Dear colleague,

Close to an eigenvector of the lowest eigenvalue that remains after the states already found are projected out, the locally optimal block preconditioned conjugate gradient method (LOBPCG) with a block of one vector takes the same steps as the linear preconditioned conjugate gradient method (PCG), to first order in the starting error. In that limit the error is bounded by a quantity that falls asymptotically by the factor $(1-\sqrt\xi)/(1+\sqrt\xi)$ per step, where $1/\xi$ is the condition number of the preconditioned, shifted Hamiltonian on the complement of the wanted eigenspace. You will need four premises to follow the proof.

## Premises and conventions

1. The Hamiltonian is a fixed Hermitian matrix in a finite orthonormal basis, and arithmetic is free of rounding. A dagger denotes the conjugate transpose, and $\|x\|^2=x^\dagger x$.

2. The occupied states are found one after another. Those already found are locked: they are taken to be eigenvectors, and all further vectors are kept orthogonal to them. The space orthogonal to the locked states is then invariant under the Hamiltonian. I call it the working space and write $H$ for the Hamiltonian restricted to it. The lowest eigenvalue of $H$ is $e_1$, and it may be degenerate. The projector onto its eigenspace is $P$, and the range of $Q=1-P$ is "the complement".

3. The preconditioner $T$ is a fixed Hermitian positive definite operator on the working space. If you start from one defined on the full space, you obtain $T$ by projecting onto the working space on both sides, which preserves positivity there.

4. The starting vector is $x_0=u+\varepsilon z_0$. Here $u$ is a unit vector in the eigenspace of $e_1$, and $z_0$ is a fixed nonzero vector in the complement. I let the positive number $\varepsilon$ tend to zero at a fixed number of steps $k$. The constants implied by $O(\varepsilon^n)$ may depend on $H$, $T$, $u$, $z_0$ and $k$.

The Rayleigh quotient, the residual and the preconditioned residual are

$$
\rho(x)=\frac{x^\dagger Hx}{x^\dagger x},\qquad r_k=\big(H-\rho(x_k)\big)x_k,\qquad w_k=Tr_k . \tag{1}
$$

One LOBPCG step is a Rayleigh–Ritz step: $x_{k+1}$ minimises $\rho$ over the trial space spanned by $x_k$, $w_k$ and the previous step $p_k=x_k-x_{k-1}$. For $k=0$ the vector $p_k$ is omitted. Since $\rho$ does not depend on the length of its argument, I fix that length by writing

$$
x_{k+1}=x_k+a_kw_k+b_kp_k , \tag{2}
$$

and I show in section 3 that this is possible for small $\varepsilon$. If you prefer to normalise each iterate, you get the same trial spaces, because $x_k$ and $p_k$ span the same plane as $x_k$ and $x_{k-1}$.

## 1. The quadratic form near the solution

Put $A=H-e_1$. This operator vanishes on the eigenspace, so $AP=PA=0$ and $A=QAQ$, and it is positive definite on the complement. Subtracting $e_1$ from the Rayleigh quotient gives, for any nonzero $x$,

$$
\rho(x)-e_1=\frac{(Qx)^\dagger A\,(Qx)}{x^\dagger x}. \tag{3}
$$

For $x=u+z$ with $z$ in the complement, the right side is

$$
\frac{z^\dagger Az}{1+z^\dagger z}=z^\dagger Az+O(\|z\|^4).
$$

Near the solution the Rayleigh quotient is therefore the quadratic form of $H-e_1$ on the complement; in real coordinates its Hessian is twice that operator. I use this form to define an inner product and a norm on the complement,

$$
\langle y,z\rangle_A=y^\dagger Az,\qquad \|z\|_A^2=\langle z,z\rangle_A .
$$

The preconditioner may map vectors of the complement out of it, so I introduce the projected operators $T_\perp=QTQ$ and $M=T_\perp A$. For $z$ in the complement $z^\dagger T_\perp z=z^\dagger Tz$, so $T_\perp$ is positive definite there. For $y$ and $z$ in the complement,

$$
\langle y,Mz\rangle_A=(Ay)^\dagger T_\perp(Az)=\langle My,z\rangle_A , \tag{4}
$$

and this number is positive when $y=z\neq0$. Thus $M$ is self-adjoint and positive definite in the $A$ inner product. By the spectral theorem it has an $A$-orthonormal basis of eigenvectors in the complement, with eigenvalues between a smallest one $\mu_{\min}>0$ and a largest one $\mu_{\max}$. I define

$$
\xi=\frac{\mu_{\min}}{\mu_{\max}},\qquad 0<\xi\le1 . \tag{5}
$$

You can also read $\xi$ from the unprojected product $T(H-e_1)$. In blocks belonging to the eigenspace and the complement,

$$
TA=\begin{pmatrix}0&PTQA\\0&M\end{pmatrix}.
$$

This matrix is block triangular, so its nonzero eigenvalues are those of $M$. Hence $1/\xi$ is the ratio of the largest to the smallest nonzero eigenvalue of $T(H-e_1)$, and this is what I mean by its condition number on the complement.

## 2. Local minimisation of the quadratic form is linear PCG

Consider a linear problem on the complement: minimise $\|z\|_A^2$, or equivalently solve $Az=0$, starting from $z_0$. In imitation of (2), let $z_{k+1}$ minimise $\|z\|_A$ over the plane through $z_k$ with directions $Mz_k$ and $s_k=z_k-z_{k-1}$. For $k=0$ the direction $s_k$ is omitted, and the iteration stops if $z_k=0$. By the projection theorem, the minimiser is the point of that plane which is $A$-orthogonal to both directions.

**The two directions are independent.** For $z_k\ne0$, equation (4) gives

$$
\gamma_k=\langle z_k,Mz_k\rangle_A>0 .
$$

The norm thus has a nonzero slope along $Mz_k$, the step lowers it strictly, and $s_{k+1}\neq0$. Moreover $s_{k+1}$ is a combination of the two directions, so $\langle z_{k+1},s_{k+1}\rangle_A=0$. At each step with $k\ge1$, then, $s_k$ is a nonzero vector $A$-orthogonal to $z_k$, whereas $Mz_k$ is not $A$-orthogonal to $z_k$. The two cannot be parallel.

Let $Z_k=[\,Mz_k,\;s_k\,]$ be the matrix with these columns, with a single column for $k=0$. Independence makes $Z_k^\dagger AZ_k$ positive definite. The orthogonality condition $Z_k^\dagger A(z_k+s_{k+1})=0$ then has the solution

$$
s_{k+1}=-Z_k\big(Z_k^\dagger AZ_k\big)^{-1}Z_k^\dagger Az_k . \tag{6}
$$

**The local minimum is a minimum over all earlier directions.** Define the Krylov spaces $\mathcal K_0=\{0\}$ and $\mathcal K_k=\operatorname{span}\{Mz_0,M^2z_0,\dots,M^kz_0\}$. I claim that

$$
z_k-z_0\in\mathcal K_k,\qquad \langle v,z_k\rangle_A=0\quad\text{for all }v\in\mathcal K_k . \tag{7}
$$

For $k=0$ there is nothing to prove, and for $k=1$ this is the definition of the first step. Suppose that (7) holds up to some $k\ge1$. Then $s_k$ lies in $\mathcal K_k$ and $Mz_k$ lies in $\mathcal K_{k+1}$, so $z_{k+1}-z_0$ lies in $\mathcal K_{k+1}$, which is the first half of the claim.

For the second half take any $v$ in $\mathcal K_{k-1}$. It is $A$-orthogonal to $z_k$ and to $z_{k-1}$, and hence to $s_k$. Since $Mv$ lies in $\mathcal K_k$, self-adjointness gives

$$
\langle v,Mz_k\rangle_A=\langle Mv,z_k\rangle_A=0 .
$$

The new iterate is a combination of $z_k$, $s_k$ and $Mz_k$, so it is $A$-orthogonal to $\mathcal K_{k-1}$. By construction it is also $A$-orthogonal to $s_k$ and $Mz_k$. These two vectors are independent, lie in $\mathcal K_{k+1}$ and are $A$-orthogonal to $\mathcal K_{k-1}$. The dimension of $\mathcal K_{k+1}$ exceeds that of $\mathcal K_{k-1}$ by at most two, so together with $\mathcal K_{k-1}$ they span $\mathcal K_{k+1}$. This completes the induction.

By the projection theorem, (7) says that $z_k$ minimises $\|z\|_A$ over the whole of $z_0+\mathcal K_k$.

**The coefficients are those of PCG.** The coefficient of $Mz_k$ in $s_{k+1}$ cannot vanish, because $z_k$ is already minimal along $s_k$ and the step lowers the norm. I may therefore write $s_{k+1}=\alpha_kd_k$, with $d_0=-Mz_0$ and $d_k=-Mz_k+\beta_kd_{k-1}$.

As $d_{k-1}$ is parallel to $s_k$, we have $\langle d_k,z_k\rangle_A=-\gamma_k$. The condition $\langle d_k,z_{k+1}\rangle_A=0$ then gives $\alpha_k=\gamma_k/\|d_k\|_A^2$.

By (7), the vector $d_{k-1}\in\mathcal K_k$ is $A$-orthogonal to both $z_k$ and $z_{k+1}$, and hence to $d_k$. Inserting $d_{k-1}=(z_k-z_{k-1})/\alpha_{k-1}$ in this condition gives

$$
\beta_k\|d_{k-1}\|_A^2=\langle d_{k-1},Mz_k\rangle_A=\frac{\gamma_k-\langle Mz_{k-1},z_k\rangle_A}{\alpha_{k-1}}=\frac{\gamma_k}{\alpha_{k-1}} ,
$$

where the last equality uses $Mz_{k-1}\in\mathcal K_k$. Since $\alpha_{k-1}\|d_{k-1}\|_A^2=\gamma_{k-1}$, we find $\beta_k=\gamma_k/\gamma_{k-1}$. With $g_k=Az_k$ the recurrence reads

$$
\gamma_k=g_k^\dagger T_\perp g_k,\qquad d_k=-T_\perp g_k+\frac{\gamma_k}{\gamma_{k-1}}\,d_{k-1},\qquad z_{k+1}=z_k+\frac{\gamma_k}{d_k^\dagger Ad_k}\,d_k . \tag{8}
$$

This is linear PCG for the matrix $H-e_1$ on the complement, with preconditioner $T_\perp$.

## 3. The Rayleigh–Ritz step reduces to the linear step

Now return to the eigenvalue iteration. Provided that $z_0,\dots,z_{k-1}$ are nonzero, I claim that

$$
x_k=u+\varepsilon y_k+O(\varepsilon^2),\qquad Qy_k=z_k , \tag{9}
$$

with $y_k$ independent of $\varepsilon$. Premise 4 gives this for $k=0$, with $y_0=z_0$. Suppose that it holds up to $k$ and that $z_k\ne0$.

Write $\delta_k=\rho(x_k)-e_1$ for the error of the eigenvalue. Inserting (9) in (3), with $x_k^\dagger x_k=1+O(\varepsilon)$, gives

$$
\delta_k=\varepsilon^2\|z_k\|_A^2+O(\varepsilon^3). \tag{10}
$$

The eigenvalue error is of second order, and $Au=0$, so the residual is

$$
r_k=(A-\delta_k)x_k=\varepsilon Az_k+O(\varepsilon^2).
$$

To first order you thus get the residual of the linear problem, although the algorithm does not know $e_1$.

Both search directions are of order $\varepsilon$. I divide them by $\varepsilon$ and collect them in a matrix,

$$
W=\frac1\varepsilon[\,w_k,\;p_k\,]=W_0+O(\varepsilon),\qquad W_0=[\,TAz_k,\;y_k-y_{k-1}\,],
$$

again with a single column for $k=0$. Because $QTAz_k=Mz_k$, we have $QW_0=Z_k$.

The Rayleigh–Ritz step returns a nonzero vector $c_0x_k+Wc$, where $c_0$ is a number and $c$ a column of coefficients. Its Rayleigh quotient is $e_1+\delta_{k+1}$. This cannot lie below $e_1$, and it cannot exceed $\rho(x_k)$ because $x_k$ belongs to the trial space. Hence $0\le\delta_{k+1}\le\delta_k$, and $\delta_{k+1}=O(\varepsilon^2)$.

Stationarity of $\rho$ in the trial space means that the new residual is orthogonal to that space, and in particular to the columns of $W$:

$$
W^\dagger(A-\delta_{k+1})W\,c=-c_0\,W^\dagger(A-\delta_{k+1})x_k . \tag{11}
$$

Using $A=QAQ$ and $QW_0=Z_k$, the two products in (11) are

$$
W^\dagger(A-\delta_{k+1})W=Z_k^\dagger AZ_k+O(\varepsilon),
$$

$$
W^\dagger(A-\delta_{k+1})x_k=\varepsilon Z_k^\dagger Az_k+O(\varepsilon^2).
$$

By section 2 the matrix $Z_k^\dagger AZ_k$ is positive definite, so the matrix on the left of (11) is invertible for small $\varepsilon$. If $c_0$ were zero, $c$ would then vanish too, and the Ritz vector would be zero. We may therefore set $c_0=1$, which justifies (2). Solving (11) for $c$ gives

$$
x_{k+1}=x_k+Wc=x_k-\varepsilon W_0\big(Z_k^\dagger AZ_k\big)^{-1}Z_k^\dagger Az_k+O(\varepsilon^2).
$$

This has the form (9), with

$$
y_{k+1}=y_k-W_0\big(Z_k^\dagger AZ_k\big)^{-1}Z_k^\dagger Az_k .
$$

Apply $Q$, which turns $y_k$ into $z_k$ and $W_0$ into $Z_k$, and compare with (6). You obtain $Qy_{k+1}=z_k+s_{k+1}=z_{k+1}$, and the induction is complete.

The part of the LOBPCG iterate outside the eigenspace is therefore

$$
Qx_k=\varepsilon z_k+O(\varepsilon^2), \tag{12}
$$

where $z_k$ is the PCG iterate (8). This is the asymptotic equivalence. The component of $Tr_k$ inside the eigenspace enters $Py_{k+1}$, but $A$ annihilates it in the leading terms of (11). For that reason (12) holds whether or not $T$ commutes with $H$, and whether or not $e_1$ is degenerate.

## 4. The convergence factor

The vectors of $z_0+\mathcal K_k$ are the vectors $\Pi(M)z_0$, where $\Pi$ is a polynomial of degree at most $k$ with $\Pi(0)=1$. The iterate $z_k$ has the smallest $A$-norm among them. Expanding $z_0$ in the $A$-orthonormal eigenvectors of $M$ gives, for each such polynomial,

$$
\|z_k\|_A\le\|\Pi(M)z_0\|_A\le\|z_0\|_A\max_{\mu_{\min}\le\mu\le\mu_{\max}}|\Pi(\mu)| . \tag{13}
$$

If $\xi=1$, then $M$ is a multiple of the identity and $z_1=0$. For $\xi<1$ I use the Chebyshev polynomial $C_k$ of degree $k$, which satisfies

$$
C_k(\cos\vartheta)=\cos k\vartheta,\qquad C_k\!\left(\frac{q+q^{-1}}2\right)=\frac{q^k+q^{-k}}2 ,
$$

and I choose

$$
\Pi(\mu)=C_k\!\left(\frac{\mu_{\max}+\mu_{\min}-2\mu}{\mu_{\max}-\mu_{\min}}\right)\Big/\,C_k\!\left(\frac{1+\xi}{1-\xi}\right).
$$

This polynomial equals 1 at $\mu=0$. On the interval in (13) the argument of its numerator runs from 1 to $-1$, so the numerator has modulus at most 1. To evaluate the denominator, put

$$
q=\frac{1-\sqrt\xi}{1+\sqrt\xi},\qquad\text{so that}\qquad \frac{q+q^{-1}}2=\frac{(1-\sqrt\xi)^2+(1+\sqrt\xi)^2}{2(1-\xi)}=\frac{1+\xi}{1-\xi}. \tag{14}
$$

The denominator is then $(q^k+q^{-k})/2$.

As the measure of progress of LOBPCG I take $R_k=\sqrt{\delta_k/\delta_0}$. Combining (10), (13) and (14) gives the result:

$$
\boxed{\;\lim_{\varepsilon\to0}R_k=\frac{\|z_k\|_A}{\|z_0\|_A}\le B_k=\frac{2q^k}{1+q^{2k}}\le2q^k\;} \tag{15}
$$

It holds under premises 1 to 4, for a block of one vector and for each fixed $k$ up to and including the step at which the linear iteration terminates. Since $B_{k+1}/B_k$ tends to $q$ as $k$ grows, $q$ is the asymptotic factor per step of the bound on the linearised error. For the eigenvalue error the corresponding factor is $q^2$.

**A single step can gain less than the factor $q$.** For $k=1$ the bound is $B_1=(1-\xi)/(1+\xi)$, which exceeds $q$, and there is a start that attains it. Let $v_-$ and $v_+$ be $A$-normalised eigenvectors of $M$ for $\mu_{\min}$ and $\mu_{\max}$, and take $z_0=v_-/\sqrt{\mu_{\min}}+v_+/\sqrt{\mu_{\max}}$. Then

$$
\|z_0-\alpha Mz_0\|_A^2=\frac{(1-\alpha\mu_{\min})^2}{\mu_{\min}}+\frac{(1-\alpha\mu_{\max})^2}{\mu_{\max}} .
$$

The minimum lies at $\alpha=2/(\mu_{\min}+\mu_{\max})$, where both brackets have the modulus $(1-\xi)/(1+\xi)$. You should thus read (15) as a bound on the accumulated reduction over $k$ steps.

**The direction $p_k$ supplies the square root.** If you delete $p_k$ from the trial space, you have preconditioned steepest descent. Section 3 then applies with a single column at each step, and each linear step is the first step of a new PCG run. The bound becomes $B_1^k$.

We have $\ln(1/q)=2\operatorname{artanh}\sqrt\xi$ and $\ln(1/B_1)=2\operatorname{artanh}\xi$. To reduce the linearised error by a factor $\eta<1$, it therefore suffices to take

$$
k\ge\frac{\ln(2/\eta)}{2\operatorname{artanh}\sqrt\xi}\quad\text{with }p_k,\qquad k\ge\frac{\ln(1/\eta)}{2\operatorname{artanh}\xi}\quad\text{without }p_k . \tag{16}
$$

As $\xi\to0$, the first count grows as $\xi^{-1/2}$ and the second as $\xi^{-1}$.

## 5. A graphene supercell near the Dirac point

I model graphene by one orthonormal orbital per site of a honeycomb lattice, with zero on-site energy and an assumed nearest-neighbour hopping $t$ of 3 eV. All numbers below belong to this model. The periodic supercell has $L\times L$ primitive cells, with $L$ = 50, and contains 5000 atoms.

The allowed Bloch phases along the two primitive vectors are $\theta_j=2\pi n_j/L$, with integers $n_j$. For each pair of phases the Hamiltonian is a $2\times2$ matrix with off-diagonal elements $-tf$ and $-tf^*$, so its energies are

$$
E=\pm t|f|,\qquad f=1+e^{i\theta_1}+e^{i\theta_2}.
$$

The Dirac points, where $f=0$, lie at $(\theta_1,\theta_2)=\pm(2\pi/3,-2\pi/3)$. The grid misses them because $L$ is not a multiple of 3. On the line $n_1=-n_2=n$ we have $|f|=|1+2\cos(2\pi n/L)|$, and the point nearest the Dirac point, $n$ = 17, has the value $f_0$ = 0.0717.

To compare this with the rest of the grid, write

$$
|f|^2=\left(\cos\frac{\theta_1+\theta_2}2+2\cos\frac{\theta_1-\theta_2}2\right)^2+\sin^2\frac{\theta_1+\theta_2}2 .
$$

Unless $n_1+n_2$ equals 0 or $\pm1$ modulo $L$, the last term gives $|f|\ge\sin(2\pi/L)>f_0$. Evaluation of those three rows finds no value below $f_0$ either. At half filling the highest occupied level is thus $-tf_0$, and the supercell has a gap $\Delta=2tf_0$ of 0.430 eV.

Lock all states below that level. Then $e_1=-tf_0$, and the complement is the conduction band, with energies from $tf_0$ to $3t$. As the preconditioner I take $T=(H+\nu t)^{-1}$, with an assumed shift $\nu$ = 4; it is positive definite because no energy lies below $-3t$. The eigenvalues of $M$ are $(E-e_1)/(E+\nu t)$, and they increase with $E$. The two edges of the conduction band therefore give

$$
\mu_{\min}=\frac{2f_0}{f_0+\nu},\qquad \mu_{\max}=\frac{3+f_0}{3+\nu},\qquad \xi=\frac{2f_0(3+\nu)}{(3+f_0)(f_0+\nu)} .
$$

The numbers are $\xi$ = 0.0802, a condition number of 12.5, and $q$ = 0.559. The factor for steepest descent is $B_1$ = 0.851. As $f_0\to0$, the ratio $\xi/f_0$ tends to $2(3+\nu)/(3\nu)$. When the highest occupied level approaches the Dirac point, the two counts in (16) consequently grow as $\Delta^{-1/2}$ and $\Delta^{-1}$.

For the start, let $u$ be the valence state at the point that defines $f_0$. Let $z_0$ be the sum of the 26 normalised conduction states with $n_1=-n_2=0,1,\dots,L/2$, which include both band edges. Both $H$ and $T$ are diagonal in the Bloch states, so the iteration stays in the span of $u$ and these states.

The two LOBPCG columns of the table give $R_k$ from the full Rayleigh–Ritz problem at each step, without linearisation. The PCG column gives $\|z_k\|_A/\|z_0\|_A$ from the recurrence (8).

| Step $k$ | LOBPCG, $\varepsilon$ = 0.05 | LOBPCG, $\varepsilon$ = 0.001 | Linear PCG | Bound $B_k$ |
|---|---|---|---|---|
| 1 | 0.3047 | 0.2973 | 0.2973 | 0.8515 |
| 2 | 0.1243 | 0.1207 | 0.1207 | 0.5687 |
| 3 | 0.07082 | 0.06869 | 0.06869 | 0.3383 |
| 4 | 0.04171 | 0.04044 | 0.04044 | 0.1929 |
| 5 | 0.02615 | 0.02534 | 0.02534 | 0.1084 |
| 6 | 0.01535 | 0.01487 | 0.01487 | 0.06070 |

At the sixth step the relative difference between LOBPCG and linear PCG is 0.032 for the larger starting error, and it falls to 1.3 × 10⁻⁵ for the smaller one. The PCG column lies below the bound at each step, as (15) requires. For a reduction of the linearised error by $\eta$ = 0.0001, from any $z_0$ in the conduction band of this supercell, (16) tells you that 18 steps suffice with the direction $p_k$, while the corresponding sufficient count without it is 58.

The bounds with and without $p_k$ agree at the first step and then separate: on the logarithmic scale of the figure, $B_k$ bends down onto the line $2q^k$, while $B_1^k$ keeps its shallower slope. I have drawn them as continuous functions of $k$ for this supercell, with $\xi$ = 0.0802. The points show that LOBPCG, even with $\varepsilon$ = 0.05, almost coincides with linear PCG, and that for this start both stay well below $B_k$.

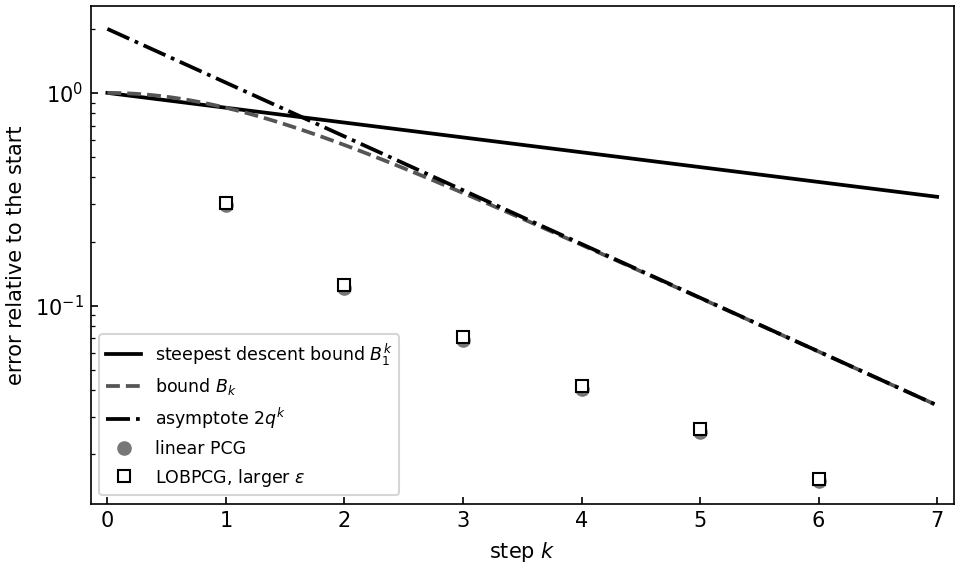

